\section*{Question}

A uniform quasi-2D gas of $^{6}$Li atoms is probed by Bragg spectroscopy. Each neutral atom contains 3 protons, 3 neutrons and 3 electrons, an odd number of fermions, and is therefore a fermion. The atoms are assumed not to interact, and they occupy only the lowest transverse level.

In the reference state $T=0$, two spin states are equally populated, and the total density is $n=a^{-2}$ with $a=500$ nm. Two beams of equal wavelength $\lambda=1064$ nm lie in the plane of the gas, cross at the angle $\theta=50^\circ$ and couple equally to both spin states. The dynamic structure factor per atom, integrated over all frequencies, gives the static structure factor $S(q)$.

Predict the sign and size of the change in $S$, first by reasoning and then by calculation, when
\begin{itemize}
\item[(a)] $\theta$ is raised to $130^\circ$;
\item[(b)] $n$ is doubled with equal populations;
\item[(c)] all atoms are put into one spin state at unchanged $n$;
\item[(d)] one spin state is removed and the density of the other is kept;
\item[(e)] $T$ is raised to $0.2\,T_F$, where $k_BT_F=\hbar^2k_F^2/2m$;
\item[(f)] the same heating is applied to the gas of (a), and the result is compared with (a).
\end{itemize}
Apart from the stated change, all conditions are kept.

\section*{Solution}

\subsection*{The result to be used}

For $q\neq0$ let $\rho_q=\sum_{k\sigma}c^\dagger_{k\sigma}c_{k+q,\sigma}$ and $S(q)=\langle\rho_q^\dagger\rho_q\rangle/N$. Wick's theorem for non-interacting fermions gives
\begin{equation}
S(q)=\frac1N\sum_{k\sigma}f_{k+q,\sigma}(1-f_{k\sigma})
=1-\frac1N\sum_{k\sigma}f_{k\sigma}f_{k+q,\sigma}.
\end{equation}
The subtracted term is the Pauli-blocked fraction. At $T=0$ it is the overlap of two Fermi discs of radius $k_F$ whose centres are $q$ apart, divided by the area of one disc. With $x=q/(2k_F)$,
\begin{equation}
S=\frac2\pi\left[\arcsin x+x\sqrt{1-x^2}\right]\quad(x\le1),\qquad S=1\quad(x>1).
\end{equation}
Each occupied spin state has density $n_\sigma=k_F^2/4\pi$, and the beams transfer $q=(4\pi/\lambda)\sin(\theta/2)$. Hence
\begin{equation}
x=\frac{\sqrt{\pi}\,\sin(\theta/2)}{\lambda\sqrt{n_\sigma}} .
\end{equation}

\subsection*{Reasoning}

For $x<1$ the slope is $dS/dx=(4/\pi)\sqrt{1-x^2}$. It is positive and decreases with $x$, so $S$ rises with $x$ and is concave.

(a) A larger angle increases $q$, and $S$ rises. If $x$ passes 1, the discs separate and the rise equals the whole blocked fraction of the reference state.

(b) Doubling $n_\sigma$ divides $x$ by $\sqrt2$, and $S$ falls. Since $S$ is concave and vanishes at $x=0$, the new value is at least $1/\sqrt2$ of the old one.

(c) Here too $n_\sigma$ doubles, so the change equals that in (b).

(d) The remaining $n_\sigma$ is unchanged. Blocking acts within one spin state, so $S$ per atom does not change.

(e) Heating smears both disc edges. Let $t=T/T_F$ and measure energies in $k_BT_F$. Each Fermi function is an average of sharp steps at energies $\eta$, with weight $-\partial f/\partial\eta$, mean $\mu$ and variance $\pi^2t^2/3$. The overlap area $A$ of discs with squared radii $\eta_1,\eta_2$ (in units of $k_F^2$) obeys
\begin{equation}
\frac{\partial A}{\partial\eta_1}=\varphi_1,\qquad
\cos\varphi_1=\frac{\eta_1+4x^2-\eta_2}{4x\sqrt{\eta_1}},
\end{equation}
because enlarging disc 1 adds a strip along its arc of half-angle $\varphi_1$ inside disc 2. At fixed density $\mu$ differs from 1 only by terms exponentially small in $1/t$. Averaging $A$ to second order, with equal contributions from both discs, gives for fixed $0<x<1$
\begin{equation}
\Delta S=\frac{\pi t^2}{12}\,\frac{1-2x^2}{x\sqrt{1-x^2}}+O(t^4).
\end{equation}
The leading term is positive for $x<1/\sqrt2$, which holds in the reference state. A small rise is predicted.

(f) For $x>1$ there is no blocking at $T=0$. At $T>0$ all $f_k$ are positive, so some blocking appears and $S$ falls below 1. The sign is opposite to that in (e).

\subsection*{Calculation}

For (e) and (f), with wave vectors in units of $k_F$ and $\hat e$ a unit vector along $q$,
\begin{equation}
S=1-\frac1\pi\int d^2u\,F(|u-x\hat e|)\,F(|u+x\hat e|),\qquad
F(v)=\frac1{e^{(v^2-\mu)/t}+1}.
\end{equation}
Fixed density requires $\int_0^\infty 2vF\,dv=1$, which gives $\mu=t\ln(e^{1/t}-1)$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $x$ & $S$ & $\Delta S$\\
\hline
Reference & $0.498$ & $0.6066$ & \\
(a) & $1.068$ & $1$ & $+0.3934$\\
(b) & $0.352$ & $0.4388$ & $-0.1678$\\
(c) & $0.352$ & $0.4388$ & $-0.1678$\\
(d) & $0.498$ & $0.6066$ & $0$\\
(e) & $0.498$ & $0.6189$ & $+0.0123$\\
(f), relative to (a) & $1.068$ & $0.9921$ & $-0.0079$\\
\hline
\end{tabular}
\end{center}

For (e), the $t^2$ term alone gives $\Delta S=+0.0122$, against $+0.0123$ from the full integral. The calculation confirms every predicted sign. At the reference angle, this heating changes $S$ by less than doubling the density does.

The static structure factor $S$ is plotted against the crossing angle $\theta$ for two equally populated spin states, with $\lambda=1064$ nm and $n=a^{-2}$, $a=500$ nm, held fixed; the other two curves show the effect of doubling the density at $T=0$ and of heating to $0.2\,T_F$ at density $n$. Doubling the density lowers $S$ at both marked angles, whereas heating raises it at small angles and lowers it at large ones.

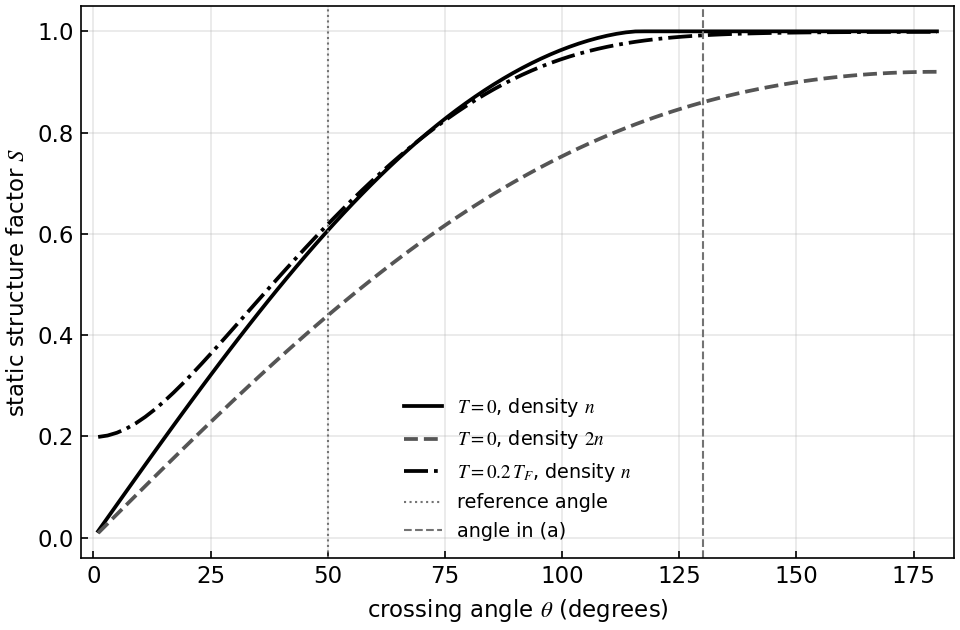

